Dear colleague,

Three statements about the O 1s ionisation of CO₂ belong together. Orbital relaxation lowers the ionisation energy below Koopmans' value $-\varepsilon_h$. That same $-\varepsilon_h$ is the intensity-weighted mean of the main line and its satellites. A single determinant whose hole is spread over both oxygens misses about half of the relaxation, in a sense made precise below. I derive each from stated premises and then put numbers into a two-oxygen model.

## 1. Premises and conventions

The nuclei are fixed, so all ionisation energies are vertical. The neutral molecule is described by a closed-shell Hartree–Fock determinant $\Phi_0$ with energy $E_0$, built from orthonormal canonical spin orbitals. The letters $i,j$ denote occupied spin orbitals other than $h$, the one that is ionised; $a$ denotes empty ones; $p,q,r,s$ are general. With $v_{12}=e^2/(4\pi\epsilon_0 r_{12})$ the antisymmetrised integrals are

$$\langle pq\|rs\rangle=\iint p^*(1)q^*(2)\,v_{12}\,[\,r(1)s(2)-s(1)r(2)\,]\,d1\,d2 .$$

Two consequences of the antisymmetry will be needed:

$$\langle hh\|ih\rangle=0,\qquad \langle hh\|hh\rangle=0 .$$

A determinant is fixed by its density matrix $P$, a projector. With the one-electron Hamiltonian $z$, its energy is

$$E[P]=\mathrm{Tr}\,zP+\tfrac12\mathrm{Tr}\,P\,G[P],\qquad G[P]_{pq}=\sum_{rs}\langle pr\|qs\rangle P_{sr}.$$

Let $P_0$ belong to $\Phi_0$. The Fock matrix $F=z+G[P_0]$ is diagonal, with elements $\varepsilon_p$. Because $\mathrm{Tr}\,A\,G[B]=\mathrm{Tr}\,B\,G[A]$, the energy expands without remainder:

$$E[P+\delta]=E[P]+\mathrm{Tr}\,(z+G[P])\,\delta+\tfrac12\mathrm{Tr}\,\delta\,G[\delta]. \tag{1}$$

## 2. Frozen orbitals: Koopmans' value

Remove the electron in $h$ and keep all other orbitals. The ion is then $\Phi_h=a_h\Phi_0$, where $a_h$ is the annihilation operator, and its density matrix is $P_h=P_0-D$ with $D=|h\rangle\langle h|$. Setting $\delta=-D$ in (1) gives

$$E[P_h]=E_0-\mathrm{Tr}\,FD+\tfrac12\mathrm{Tr}\,D\,G[D]=E_0-\varepsilon_h+\tfrac12\langle hh\|hh\rangle=E_0-\varepsilon_h. \tag{2}$$

The frozen-orbital ionisation energy is therefore $-\varepsilon_h$.

## 3. Relaxed orbitals to second order

The Fock matrix of the ion, still evaluated with frozen orbitals, is

$$F'=F-G[D],\qquad F'_{pq}=\varepsilon_p\delta_{pq}-\langle ph\|qh\rangle .$$

Now let the remaining occupied orbitals change. In the ion the empty set consists of all $a$ and of $h$ itself; let $b$ run over this enlarged set. A neighbouring determinant has the unnormalised occupied orbitals $i+\sum_b x_{bi}\,b$. Through second order in $x$, its projector differs from $P_h$ by

- $x$ in the empty–occupied block and $x^\dagger$ in the occupied–empty block,
- $xx^\dagger$ in the empty–empty block,
- $-x^\dagger x$ in the occupied–occupied block.

To count orders, multiply every two-electron integral in $G$ by $\lambda$ while holding $F$ fixed, which means $z=F-\lambda G[P_0]$, and set $\lambda=1$ at the end. The slope of the energy with respect to $x_{bi}$ comes from $F'_{bi}=-\lambda\langle bh\|ih\rangle$, so it is of first order. The curvature is $\varepsilon_b-\varepsilon_i$ plus terms of order $\lambda$. The stationary $x$ is thus of order $\lambda$, and the curvature corrections enter the energy at order $\lambda^3$. Equation (1), taken about $P_h$, becomes

$$E=E_0-\varepsilon_h+\sum_{bi}\Big[(\varepsilon_b-\varepsilon_i)|x_{bi}|^2-2\lambda\,\mathrm{Re}\,x_{bi}^*\langle bh\|ih\rangle\Big]+O(\lambda^3). \tag{3}$$

The premise here is $\varepsilon_b\neq\varepsilon_i$ for every rotation that is allowed. Rotations between orbitals of different symmetry are excluded by asking the determinant to keep its symmetry.

Setting the derivative with respect to $x_{bi}^*$ to zero yields

$$x_{bi}=\lambda\,\frac{\langle bh\|ih\rangle}{\varepsilon_b-\varepsilon_i}.$$

For $b=h$ the numerator is $\langle hh\|ih\rangle=0$, so refilling the hole contributes nothing at this order. What remains is a sum over the orbitals $a$ that were empty in the neutral molecule. Inserting the stationary $x$ in (3) and putting $\lambda=1$ gives the ΔSCF ionisation energy, the difference of two separately stationary Hartree–Fock energies:

$$\boxed{I_{\Delta\mathrm{SCF}}=-\varepsilon_h-R_2,\qquad R_2=\sum_{a,i}\frac{|\langle ah\|ih\rangle|^2}{\varepsilon_a-\varepsilon_i}} \tag{4}$$

through second order. If all $\varepsilon_a$ lie above all $\varepsilon_i$, every term of $R_2$ is non-negative, and relaxation lowers the ionisation energy. For a core hole the curvature $\varepsilon_h-\varepsilon_i$ is negative for every valence $i$. The relaxed core-hole determinant is then a saddle point of the energy, and it has to be found as a stationary solution, not as a minimum.

## 4. The mean of the spectrum

Let $\Psi_k$ be a complete orthonormal set of eigenstates of the Hamiltonian $\hat H$ for $N-1$ electrons, with energies $E_k$; the sums below include integrals over continua. Two premises connect them to your spectrum:

1. The photoelectron leaves suddenly, and its dipole matrix element is the same for all lines of the $h$ spectrum.
2. The initial state is $\Phi_0$, and line positions are counted from its energy, $I_k=E_k-E_0$.

The normalised intensities are then $w_k=|\langle\Psi_k|\Phi_h\rangle|^2$. Completeness gives $\sum_k w_k=1$, and with (2)

$$\boxed{\sum_k w_kI_k=\langle\Phi_h|\hat H|\Phi_h\rangle-E_0=-\varepsilon_h} \tag{5}$$

This is the Manne–Åberg sum rule. Call the main line $k=1$ and subtract $I_1=\sum_k w_kI_1$ from both sides:

$$-\varepsilon_h-I_1=\sum_{k\neq1}w_k\,(I_k-I_1). \tag{6}$$

The shift of the main line from Koopmans' value equals the satellite intensity, each part weighted by its distance from the main line. Satellites and shift are two views of one fact: $\Phi_h$ is not an eigenstate of the ion.

The link to (4) follows from perturbation theory for $\Phi_h$, under the premise that no denominator vanishes. A configuration in which one electron has moved from $i$ to $a$ mixes with amplitude $\langle ah\|ih\rangle/(\varepsilon_a-\varepsilon_i)$ in magnitude. The satellites of a group of degenerate configurations together carry the sum of the squared amplitudes of these configurations as their weight, and they lie $\varepsilon_a-\varepsilon_i$ from the main line at leading order. Each configuration with one moved electron therefore contributes to the right-hand side of (6) the term

$$\frac{|\langle ah\|ih\rangle|^2}{(\varepsilon_a-\varepsilon_i)^2}\,(\varepsilon_a-\varepsilon_i)=\frac{|\langle ah\|ih\rangle|^2}{\varepsilon_a-\varepsilon_i},$$

and the sum over $a,i$ is $R_2$. Configurations with two moved electrons also enter (6) at second order. They describe correlation in the ion, which a single determinant does not contain, so $I_1$ and $I_{\Delta\mathrm{SCF}}$ need not coincide in general.

## 5. A hole shared by $n$ equivalent centres

Consider $n$ equivalent centres $A$ with core orbitals $\chi_A$ of one spin, all at the level $\varepsilon_0$. The premises of the distant limit are:

- orbitals on different centres have no overlap density;
- the centres are so far apart that a charge distribution of zero total charge on one centre does not interact with any distribution on another;
- all occupied and empty levels are repeated identically on every centre.

The third premise lets us use orbitals $i_A$ and $a_A$ localised on the centres: unitary mixing within a degenerate set leaves the sum of $|\langle ah\|ih\rangle|^2$ over that set unchanged, and hence $R_2$ too.

**Localised hole.** With $h=\chi_A$, the pairs that respond are those on centre $A$. Their sum is

$$R_{\mathrm{loc}}=\sum_{a_A,i_A}\frac{|g_{ai}|^2}{\varepsilon_a-\varepsilon_i},\qquad g_{ai}=\langle a_A\chi_A\|i_A\chi_A\rangle .$$

**Delocalised hole.** Take $h=\sum_Ac_A\chi_A$ with $|c_A|^2=1/n$, as for a symmetry-adapted orbital. The couplings fall into three classes.

1. *Both orbitals on one centre.* The direct part sees the hole density on $A$, which is $|c_A|^2|\chi_A|^2$. The exchange part contains $c_A$ and $c_A^*$ once each. Both are scaled by $1/n$, so the coupling is $g_{ai}/n$.
2. *Orbitals on different centres, $a_A$ and $i_B$.* The direct part vanishes because $a_A^*i_B=0$. The exchange part couples $a_A^*\chi_A$ with $\chi_B^*i_B$. By orthogonality both have zero total charge, so it vanishes as well.
3. *The other core orbitals of the same spin, $j=\sum_Ad_A\chi_A$.* Let $u$ be the Coulomb integral between $a_A^*\chi_A$ and $|\chi_A|^2$. The direct part is $d_A|c_A|^2u$, and the exchange part to be subtracted is $c_Ac_A^*d_Au$. They cancel.

The $n$ centres contribute equally, hence

$$\boxed{R_{\mathrm{deloc}}=n\sum_{a_A,i_A}\frac{|g_{ai}/n|^2}{\varepsilon_a-\varepsilon_i}=\frac{R_{\mathrm{loc}}}{n}} \tag{7}$$

Each centre carries the hole charge $1/n$ and responds quadratically, with $1/n^2$ of the full energy; there are $n$ of them. Without overlap the Fock matrix has no elements between the $\chi_A$, so the frozen-orbital energy is $-\varepsilon_0$ for both kinds of hole. The delocalised determinant therefore gives an ionisation energy too high by $(1-1/n)R_{\mathrm{loc}}$ relative to the localised one. For two oxygens this is half of the relaxation energy, at second order.

## 6. Restoring the symmetry

The relaxed determinants $\Phi_L$ and $\Phi_R$, with the hole on the left or right oxygen, break the inversion symmetry of the molecule. Choose phases such that inversion turns one into the other. Since $\hat H$ commutes with inversion, both have the same energy $E_L$. With real $S=\langle\Phi_L|\Phi_R\rangle$ and $H_{LR}=\langle\Phi_L|\hat H|\Phi_R\rangle$, the combinations of definite parity are

$$\Psi_\pm=\frac{\Phi_L\pm\Phi_R}{\sqrt{2(1\pm S)}},\qquad E_\pm=\frac{E_L\pm H_{LR}}{1\pm S}. \tag{8}$$

In the distant limit $\hat H$ conserves the number of electrons on each centre. $\Phi_L$ and $\Phi_R$ differ in these numbers, so $S=H_{LR}=0$ and $E_\pm=E_L$. The states $\Psi_\pm$ have full symmetry and full relaxation together. The energy missing in (7) is thus the price of demanding inversion symmetry of a single determinant, whose electrons then respond to the average hole. In $\Psi_\pm$ the response is tied to the side on which the hole sits.

## 7. Numbers for a two-oxygen model of CO₂

The model keeps the two equivalent oxygens of linear CO₂ and leaves out any response of the carbon atom. All its parameters are assumed, so its results belong to the model and are not predictions for the measured spectrum.

**Definition.** Each oxygen has one active valence electron of each spin, which can move from a level $i$ to a level $a$ on the same oxygen. The excitation energy is $\Delta$, with or without the hole. Apart from this, the valence electrons do not influence each other. A hole on an oxygen couples $i$ and $a$ there by $-g_\sigma$. For the electron with the spin of the removed one, $g_s=J-K$; for the opposite spin, $g_o=J$, since exchange acts between equal spins. A Fock element $-\tau$ connects the two O 1s orbitals, so that $\varepsilon_g=\varepsilon_0-\tau$ and $\varepsilon_u=\varepsilon_0+\tau$.

| Assumed parameter | Value |
|---|---|
| $-\varepsilon_0$ | 560 eV |
| $\Delta$ | 30 eV |
| $J$ | 14 eV |
| $K$ | 2 eV |
| $\tau$ | 5 meV |

**Localised hole.** Set $\tau=0$ for the moment. On the ionised oxygen each electron has the energy matrix

$$\begin{pmatrix}0&-g_\sigma\\-g_\sigma&\Delta\end{pmatrix},\qquad \text{eigenvalues } \tfrac12(\Delta\mp s_\sigma),\quad s_\sigma=\sqrt{\Delta^2+4g_\sigma^2}.$$

The relaxation energy per electron and the weight of the unrelaxed level $i$ in the lower eigenvector are

$$r_\sigma=\tfrac12(s_\sigma-\Delta)=\frac{g_\sigma^2}{\Delta}-\dots,\qquad p_\sigma=\tfrac12\Big(1+\frac{\Delta}{s_\sigma}\Big). \tag{9}$$

The leading term of $r_\sigma$ is the summand of (4). The two electrons are independent, so the lowest eigenstate is a determinant, and the main line coincides with the fully relaxed ΔSCF value. The second-order sum is $R_2=$ 11.3 eV; the full relaxation energy is $r_s+r_o=$ 9.73 eV. The spectrum has four lines:

| Line | Position | $I_k$ / eV | $w_k$ |
|---|---|---|---|
| main | $I_1=-\varepsilon_0-r_s-r_o$ | 550.27 | 0.771 |
| same-spin electron excited | $I_1+s_s$ | 588.69 | 0.095 |
| opposite-spin electron excited | $I_1+s_o$ | 591.31 | 0.120 |
| both excited | $I_1+s_s+s_o$ | 629.73 | 0.015 |

The weights are $p_sp_o$, $(1-p_s)p_o$, $p_s(1-p_o)$ and $(1-p_s)(1-p_o)$. The weighted mean of the positions is 560.00 eV, which is $-\varepsilon_0$, as (5) demands.

**Delocalised hole.** In a single determinant of definite parity each oxygen carries half a hole, and $g_\sigma$ is replaced by $g_\sigma/2$ on both. The relaxation energy is

$$R_{\mathrm{deloc}}=2\sum_\sigma\tfrac12\Big(\sqrt{\Delta^2+g_\sigma^2}-\Delta\Big), \tag{10}$$

which amounts to 5.42 eV, a fraction 0.557 of the localised value. At second order the fraction is $1/2$. The full fraction is larger because $r_\sigma$ is a concave function of $g_\sigma^2$ that starts at zero, so a quarter of $g_\sigma^2$ yields more than a quarter of $r_\sigma$. With $\tau=0$ the ionisation energy from the delocalised determinant is 554.58 eV, too high by 4.31 eV against the localised one.

The plot below shows the relaxation energies of the localised and the delocalised hole against $J$, each in full and at second order, with $\Delta=$ 30 eV and $K=$ 2 eV held fixed. As $J$ grows, both full curves fall below their second-order values. The localised one falls further below, which is why the delocalised determinant recovers more than half of the full relaxation energy.

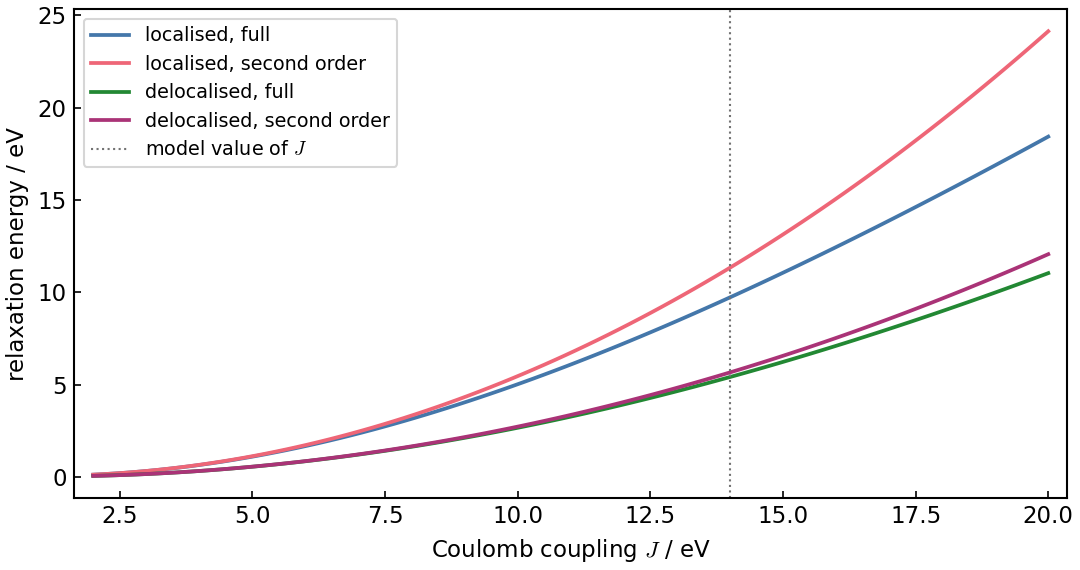

**Restored symmetry.** Now include $\tau$. Removing an electron reverses the sign of the Fock element, so the hole moves between the oxygens with amplitude $+\tau$. In $\Phi_L$ the valence electrons are relaxed on the left and unrelaxed on the right; in $\Phi_R$ it is the other way round. Each spin contributes the overlap $\sqrt{p_\sigma}$ on either oxygen, and thus

$$S=0,\qquad H_{LR}=\tau\,p_sp_o=\tau w_1,\qquad I_\pm=-\varepsilon_0-r_s-r_o\pm\tau w_1 .$$

The upper sign belongs to the gerade hole. The splitting between the two parities is $2\tau w_1=$ 7.71 meV, while frozen orbitals give $2\tau=$ 10 meV. The main-line weight that you would read from the satellite spectrum of this model is the very factor by which relaxation reduces the splitting. Both parity states keep the full relaxation energy of 9.73 eV.